# Oxygen pressure threshold of a thin strained oxide: limits and scaling

## Model and threshold

A uniform oxide film of thickness $h$ forms on silicon at temperature $T$ by the reaction $\mathrm{Si+O_2\to SiO_2}$. We compare it with the bare surface at the same oxygen pressure $p$, under four premises:

- The gas is ideal, no other reaction occurs, and the chemical potentials of the unstressed solids do not depend on $p$.
- The film is isotropic and linearly elastic, with biaxial modulus $Y$. Its thickness $h$ and molar volume $V$ refer to the unstrained state.
- The substrate is rigid. The film carries an equal biaxial stress $s$ (tension positive), independent of $h$, and no normal stress.
- The net energy per area $\Delta\gamma=\gamma_{\rm ox}+\gamma_{\rm int}-\gamma_{\rm Si}$ (oxide surface plus interface minus bare surface) is independent of $h$, $p$ and $s$. It is positive unless stated otherwise.

Each in-plane strain is $\varepsilon=s/Y$, so the elastic energy per volume is

$$w=\int_0^{s/Y}2Y\varepsilon\,d\varepsilon=\frac{s^2}{Y}.$$

Unstressed bulk silicon and oxide coexist at the pressure $p_1$. At pressure $p$ the reaction therefore changes the Gibbs energy by $-RT\ln(p/p_1)$ per mole. A unit area of film holds $h/V$ moles, so its free energy relative to the bare surface is

$$\Delta G=\Delta\gamma+hw-\frac{hRT}{V}\ln\frac{p}{p_1}.\tag{1}$$

The film is favoured when $\Delta G<0$, that is, above

$$p^*=p_1\exp\left[\frac{V}{RT}\left(\frac{\Delta\gamma}{h}+\frac{s^2}{Y}\right)\right].\tag{2}$$

## Dimensional analysis

Temperature and molar volume combine into the pressure scale $P=RT/V$. The five quantities $P$, $\Delta\gamma$, $h$, $s$ and $Y$ contain two independent dimensions, pressure and length. They form three dimensionless groups: $\Delta\gamma/(Ph)$, $s/P$ and $s/Y$. Equation (2) contains the last two as a product, which leaves two groups:

$$\ln\frac{p^*}{p_1}=A+B,\qquad A=\frac{\Delta\gamma}{Ph},\qquad B=\frac{s^2}{PY}.$$

There are thus two kinds of crossover. At $A=B$ the interface and stress terms exchange dominance. Where either term reaches 1, its effect on the pressure passes from a linear correction to an exponential factor.

## Numbers for the setting

Take 20 nm of oxide on Si(100) at 1000 °C with a stress of 0.1 GPa. We describe the oxide by the assumed parameters $V$ = 27 cm³/mol, $Y$ = 90 GPa and $\Delta\gamma$ = 1 J/m², so the results below belong to this model oxide.

The scales are $P$ = 392 MPa and $w$ = 0.111 MPa. They give $A$ = 0.128 and $B$ = 2.83 × 10⁻⁴, and hence $p^*/p_1$ = 1.136. The interface term is 450 times the stress term.

Varying one parameter at a time gives these crossovers:

| Parameter | Terms equal, $A=B$ | Its term equals 1 |
|---|---|---|
| Thickness | $h_\times=\Delta\gamma/w$ = 9 µm | $\ell=\Delta\gamma/P$ = 2.55 nm |
| Stress magnitude | $s_\times=\sqrt{Y\Delta\gamma/h}$ = 2.12 GPa | $s_T=\sqrt{PY}$ = 5.94 GPa |
| Net surface energy | $wh$ = 0.00222 J/m² | $Ph$ = 7.84 J/m² |

## Thickness

Since $A=\ell/h$ and $B=\ell/h_\times$, a value $B\ll1$ separates the two lengths and produces three regimes.

**Thin, $h\ll\ell$.** The logarithm of the shift is $(\ell/h)(1+h/h_\times)$. The threshold rises as $e^{\ell/h}$, and stress adds the relative correction $h/h_\times$ to the exponent.

**Intermediate, $\ell\ll h\ll h_\times$.** Both terms are small, and expanding the exponential gives

$$\frac{p^*}{p_1}-1=(A+B)+\frac12(A+B)^2+\dots$$

The leading behaviour is $\ell/h$. Our film lies between $\ell$ and $h_\times$: the first term is 0.128 and the second is 0.00817, against a full shift of 0.136.

**Thick, $h\gg h_\times$.** Expanding in $\ell/h$ gives

$$\frac{p^*}{p_1}=e^{B}\left(1+\frac{\ell}{h}+\frac{\ell^2}{2h^2}+\dots\right).$$

The threshold tends to $p_1e^B$, which exceeds $p_1$, because the elastic energy grows in proportion to thickness just as the chemical gain does.

The plot below shows the shift $p^*/p_1-1$ against thickness at 1000 °C and $s$ = 0.1 GPa, with $V$, $Y$ and $\Delta\gamma$ held at their assumed values. The full result rises steeply above $\ell/h$ for films thinner than $\ell$ = 2.55 nm, follows $\ell/h$ in the intermediate regime, and levels off at $e^B-1$ = 2.83 × 10⁻⁴ for thick films. The two limiting lines cross near $h_\times$ = 9 µm, where the interface and stress terms are equal.

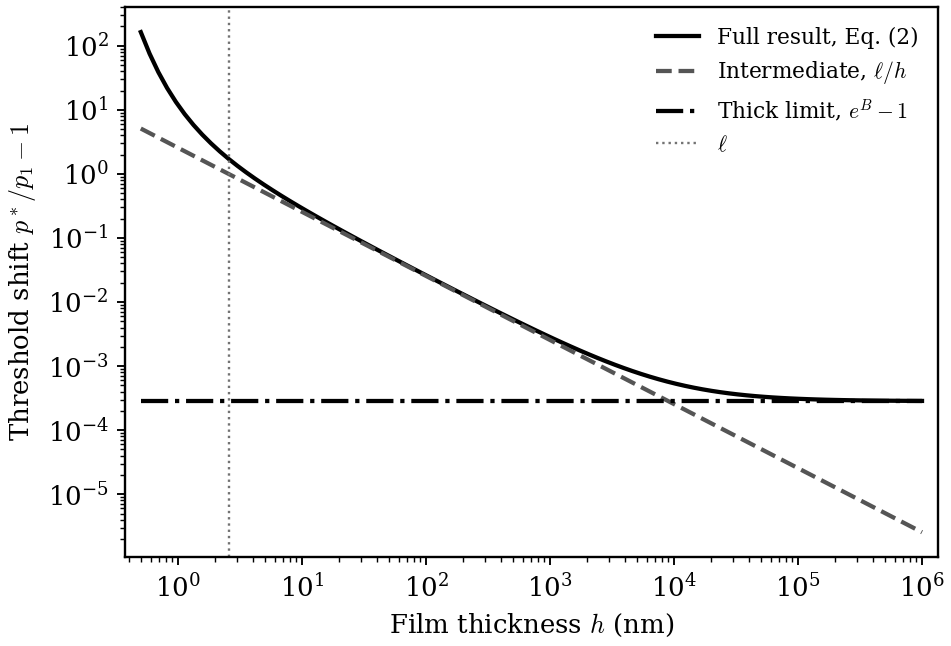

| $h$ (nm) | $A$ | Stress share $B/(A+B)$ | $p^*/p_1-1$ |
|---|---|---|---|
| 1 | 2.55 | 1.11 × 10⁻⁴ | 11.8 |
| 5 | 0.510 | 5.55 × 10⁻⁴ | 0.666 |
| 20 | 0.128 | 0.00222 | 0.136 |
| 200 | 0.0128 | 0.0217 | 0.0131 |
| 20000 | 1.28 × 10⁻⁴ | 0.690 | 4.11 × 10⁻⁴ |

The pressure $p_1e^B$ has a second meaning. Equation (1) gives $\partial\Delta G/\partial h=P[B-\ln(p/p_1)]$, so above $p_1e^B$ an existing film lowers its free energy by thickening. It falls below the bare surface in free energy once it exceeds the break-even thickness

$$h_c=\frac{\ell}{\ln(p/p_1)-B}.$$

At $p=2p_1$ this is 3.68 nm.

### The limit of zero thickness

Equation (2) diverges as $h\to0$ because Eq. (1) charges the full $\Delta\gamma$ to a vanishing film. To make the cost vanish with the film, replace $\Delta\gamma$ by the model form $\Delta\gamma(1-e^{-h/\xi})$, with an assumed range $\xi$ = 0.5 nm. Then $A$ becomes

$$A_\xi=\frac{\ell}{h}\left(1-e^{-h/\xi}\right)=\frac{\ell}{\xi}\left(1-\frac{h}{2\xi}+\dots\right),$$

where the expansion applies for $h\ll\xi$. The ratio $p^*/p_1$ now saturates at $\exp(\ell/\xi+B)$ = 164. The fractional reduction of $A$ is $e^{-h/\xi}$, which is 0.135 at 1 nm and 4.2 × 10⁻¹⁸ for our film.

## Stress

Because $B=(s/s_T)^2$ is even in $s$, tension and compression raise the threshold equally. For $|s|\ll s_T$,

$$\frac{p^*}{p_1}=e^{A}\left(1+\frac{s^2}{s_T^2}+\dots\right).$$

For $|s|\gg s_\times$ stress dominates the exponent, which can be written

$$\ln\frac{p^*}{p_1}=\frac{s^2}{s_T^2}\left(1+\frac{s_\times^2}{s^2}\right).$$

The two scales obey $s_\times/s_T=\sqrt A$. For $h>\ell$, a rising stress therefore overtakes the interface term before $B$ reaches 1. In the linear elastic model the strain at $s_\times$ is 2.36 %, compared with 0.111 % in the setting.

The role of the modulus depends on what is held fixed. At fixed stress $B\propto1/Y$, whereas at fixed strain $B=Y\varepsilon^2/P\propto Y$.

## Net surface energy

For $|\Delta\gamma|\ll Ph$ the ratio is $e^B[1+\Delta\gamma/(Ph)+\dots]$, linear in $\Delta\gamma$. For $|\Delta\gamma|\gg Ph$ it changes by a factor $e$ for each further increment $Ph$.

A negative $\Delta\gamma$ makes the two terms compete. They cancel at $h=|\Delta\gamma|/w$, and thinner films are favoured over the bare surface even at some pressures below $p_1$. Reversing the sign of our assumed value gives $p^*/p_1$ = 0.881.

## Temperature

Hold $V$, $\Delta\gamma$, $h$, $s$ and $Y$ fixed. Then

$$\ln\frac{p^*}{p_1}=\frac{T^*}{T},\qquad T^*=\frac VR\left(\frac{\Delta\gamma}{h}+w\right),$$

with $T^*$ = 163 K for our film. For $T\gg T^*$ the ratio is $1+T^*/T+\dots$, and for $T\ll T^*$ it is exponentially large.

The pressure $p_1$ also depends on temperature. Take a constant reaction enthalpy $\Delta H^\circ<0$ and entropy $\Delta S^\circ$ at the standard pressure $p^\circ$. Then $\ln(p_1/p^\circ)=\Delta H^\circ/(RT)-\Delta S^\circ/R$, and

$$\ln\frac{p^*}{p^\circ}=\frac{\Delta H^\circ+RT^*}{RT}-\frac{\Delta S^\circ}{R}.$$

The film acts as an enthalpy shift $RT^*$ = 1.35 kJ/mol. If $RT^*<|\Delta H^\circ|$, the threshold itself tends to zero on cooling although $p^*/p_1$ diverges.

Under the same condition, the bulk coexistence pressure equals $p^*(T)$ at $T_b=T/(1-RT^*/|\Delta H^\circ|)$. With an assumed $\Delta H^\circ$ = −900 kJ/mol, the pressure shift is equivalent to $T_b-T$ = 1.92 K.

## Substrate stiffness

Now let the substrate be a free elastic plate of thickness $H$, oxidised on one face and subject to small deflections. For a cubic (100) plate with no normal stress, the normal strain is $-2C_{12}/C_{11}$ times the in-plane strain. The biaxial modulus is therefore $M=C_{11}+C_{12}-2C_{12}^2/C_{11}$.

Keep the misfit strain $\varepsilon=s/Y$ fixed, so that $s$ now denotes the stress on a rigid substrate. Relaxation adds the strain $e_0+\kappa z$, with $z$ measured from the interface into the film. The elastic energy per area is

$$U=M\int_{-H}^{0}(e_0+\kappa z)^2dz+Y\int_0^h(\varepsilon+e_0+\kappa z)^2dz.$$

Define $m=Y/M$, $t=h/H$ and $D=1+4mt+6mt^2+4mt^3+m^2t^4$. Setting both derivatives of $U$ to zero gives

$$e_0=-\frac{\varepsilon\,mt\,(4+3t+mt^3)}{D},\qquad \kappa H=-\frac{6\varepsilon\,mt\,(1+t)}{D}.$$

Substitution yields $U=hwf$, so $B$ is replaced by $fB$, where

$$f=\frac{1+mt^3}{D}.$$

At fixed $m$, a thick substrate ($t\to0$) gives $f=1-4mt+\dots$. A thin substrate ($t\to\infty$) gives $f=(mt)^{-1}[1-4/(mt)+\dots]$. In that limit $U\to MH\varepsilon^2$, so the substrate takes up the misfit. The first-order thick-substrate correction reaches unity at $h=MH/(4Y)$.

For silicon we use the compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018, temperature not stated) and assume that they hold at $T$. They give $M$ = 180 GPa. With an assumed $H$ = 0.5 mm, the crossover thickness is 250 µm. For our film $1-f$ = 7.99 × 10⁻⁵, so substrate relaxation lowers $\ln(p^*/p_1)$ by 2.3 × 10⁻⁸ from its rigid-substrate value of 0.128.